Dear colleague,

The liquid in your joint is gone after

tₛ = h²/(4φ²k).

Here h is the initial thickness of the liquid layer at the bonding temperature. Each of the two facing compound layers has thickness x and grows as x² = kt, with t counted from first contact. The number φ is the thickness of liquid used up per unit thickness of compound formed. I derive the formula twice, first from the growth law and then from diffusion, where the growth law is a result and not a premise.

The setting is 5 µm of indium between two silver layers at 200 °C. I treat it as a model joint: the indium is liquid, the silver is solid, and a single compound grows on each silver face. The silver is thick enough to outlast the indium.

FIRST ROUTE: FOLLOW THE LIQUID

Let ℓ(t) be the thickness of liquid left at time t. Each compound layer of thickness x has used up φx of liquid, and there are two of them, so

ℓ = h − 2φx, that is, x = (h − ℓ)/(2φ).

Differentiating x² = kt gives 2x dx/dt = k, so each layer grows at the rate

dx/dt = k/(2x).

The liquid therefore shrinks at the rate

dℓ/dt = −2φ dx/dt = −φk/x.

Putting in x from the balance leaves an equation for the liquid alone:

dℓ/dt = −2φ²k/(h − ℓ).

Removing a slice dℓ of liquid takes the time (h − ℓ)dℓ/(2φ²k). Adding up the slices from ℓ = 0 to ℓ = h gives

tₛ = ∫₀ʰ (h − ℓ)dℓ/(2φ²k) = (h² − h²/2)/(2φ²k) = h²/(4φ²k).

The 4 is the square of the 2 that counts the compound layers. If compound grew on one face alone, the balance would read ℓ = h − φx, and the time would be h²/(φ²k), four times as long.

SECOND ROUTE: FOLLOW THE INDIUM ATOMS

Now drop the growth law and let indium diffuse through the compound to the silver. Take one compound layer and measure y from its liquid side, so that the silver begins at y = x(t). Let u(y,t) be the number of indium atoms per volume of compound, divided by the number per volume of liquid. In these units a flux of indium is a thickness of liquid removed per unit time.

Silver atoms are at rest in the compound, and indium moves with a constant diffusion coefficient D:

∂u/∂t = D ∂²u/∂y².

Local equilibrium fixes u = u₁ at the liquid and u = u₀ at the silver, with u₁ > u₀ > 0. The silver itself holds no indium. New compound forms at the silver side, and the arriving flux must fill it to the level u₀:

u₀ dx/dt = −D ∂u/∂y at y = x.

The compound starts with zero thickness. While liquid remains, h appears in none of these conditions, so they contain no fixed length. I therefore take the self-similar solution, in which u depends on η = y/(2√(Dt)) alone and the silver side sits at a constant η = λ:

x = 2λ√(Dt).

The diffusion equation becomes

d²u/dη² + 2η du/dη = 0.

One integration gives du/dη = −G exp(−η²) with a constant G. A second, with u = u₁ at η = 0, gives

u = u₁ − (√π/2) G erf(η).

The condition u = u₀ at η = λ then requires

G = 2(u₁ − u₀)/(√π erf(λ)).

Next comes the balance at the silver side. Its left side is u₀λ√(D/t), and its right side is (G/2)exp(−λ²)√(D/t). Hence

G = 2u₀λ exp(λ²).

Equating the two forms of G fixes λ:

√π λ exp(λ²) erf(λ) = (u₁ − u₀)/u₀.

The left side rises steadily from zero without bound, so there is one positive root λ.

The liquid loses indium through y = 0, where exp(−η²) = 1. The flux into one compound layer is

J = (G/2)√(D/t),

and its integral from 0 to t is G√(Dt). This is the thickness of liquid lost to one face. Two faces have taken all of it when

2G√(Dtₛ) = h, that is, tₛ = h²/(4G²D).

This time comes from the flux out of the liquid. To express it through quantities you can measure on a section, compare the compound thickness with the liquid used:

x² = 4λ²Dt, so k = 4λ²D;

φ = G√(Dt)/x = G/(2λ) = u₀exp(λ²).

Thus φ is constant in time, and it equals the mean of u across the compound. Since G = 2λφ,

4G²D = 4(4λ²φ²)D = 4φ²k,

and again tₛ = h²/(4φ²k).

NUMBERS FOR THE MODEL JOINT

I assume u₀ = 0.5, u₁ = 0.52 and D = 0.2 µm²/s for the compound at the bonding temperature. The times below therefore belong to the model, not to measured silver and indium. The equation for λ gives λ = 0.140, and from it follow

φ = 0.510,
k = 0.0158 µm²/s,
tₛ = 1520 s.

At that moment each compound layer is h/(2φ) = 4.90 µm thick.

WHAT YOU CAN CHECK ON SECTIONS

Combining ℓ = h − 2φx with x² = kt gives

(h − ℓ)² = 4φ²k t.

Plot the square of the lost liquid thickness against time. Under the premises of the first route the points lie on a straight line through the origin, and its slope is 4φ²k. Dividing h² by the slope gives tₛ, so you need neither φ nor k separately. In the model the slope is 0.0164 µm²/s.

The same relation can be written ℓ = h(1 − √(t/tₛ)). Half the liquid is gone after a quarter of the time, which is 380 s in the model. The second half takes the other three quarters.

The curve climbs ever more steeply, because each further slice of liquid takes longer to remove than the one before; the marked lines cross on it where half the liquid is gone, at a quarter of tₛ. Plotted is the time t against the lost thickness h − ℓ for the model joint, with h = 5 µm, φ = 0.510 and k = 0.0158 µm²/s held fixed.

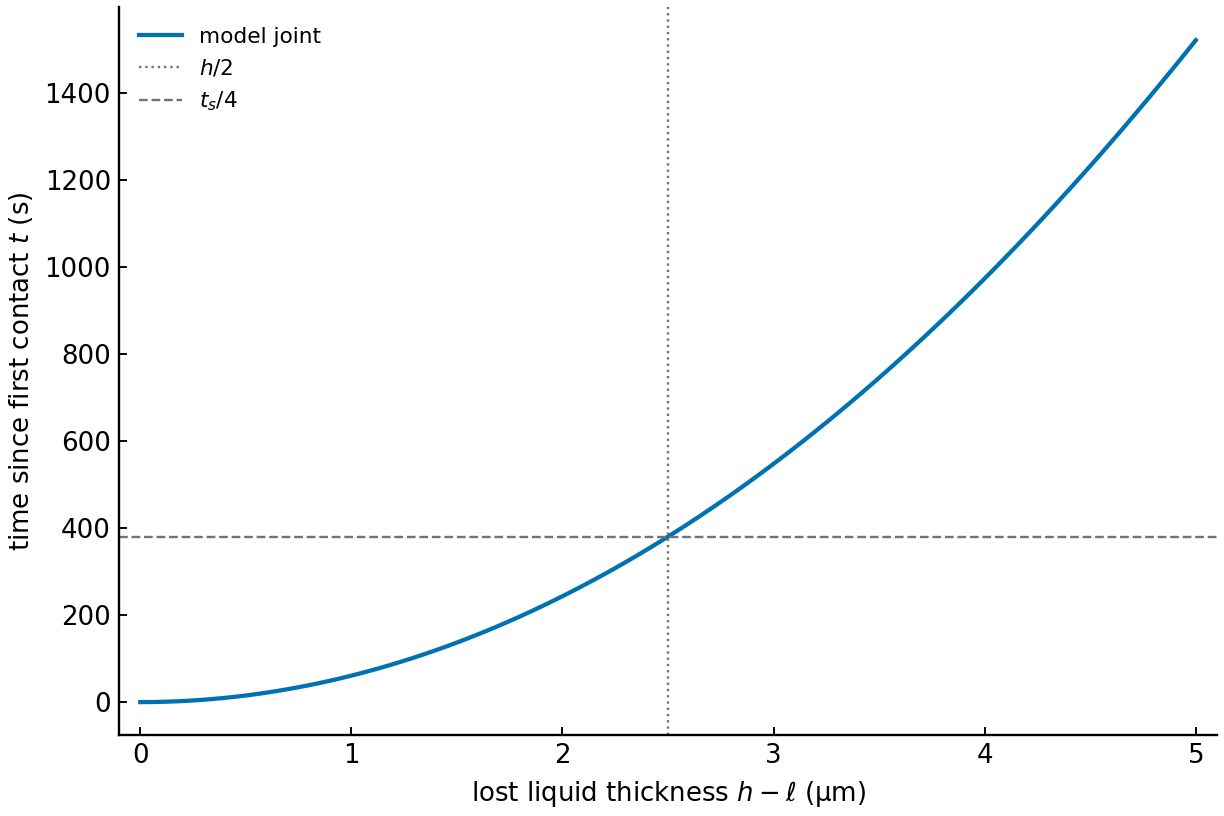

For small errors in the inputs,

δtₛ/tₛ = 2δh/h − 2δφ/φ − δk/k.

A given relative error in h or φ thus counts twice as much as the same relative error in k.

WHAT EACH ROUTE ASSUMES

Both routes assume flat, uniform layers, two equal compound layers that start from zero thickness, and a constant temperature. The liquid covers both faces until it is used up, it is lost to compound growth alone, and the silver does not run out.

The first route adds two premises: x² = kt holds with one value of k until the liquid is gone, and φ is constant. It does not ask which atoms move or why the growth is parabolic. Any mechanism that satisfies these two premises gives the same time.

The second route assumes neither of them, but derives both. In exchange it needs a mechanism:

– Indium is the moving species, and D does not depend on composition.
– The compositions at the two sides of the compound stay at their local equilibrium values, so the reactions at the interfaces cause no delay.
– The volume of the compound does not change with its indium content.
– The silver takes up no indium, and the liquid takes up no silver.
– The solution is the self-similar one.

If your plot of (h − ℓ)² against t is curved beyond its error bars, at least one premise of the first route has failed. Since the second route leads to the same straight line, at least one of its premises has then failed too.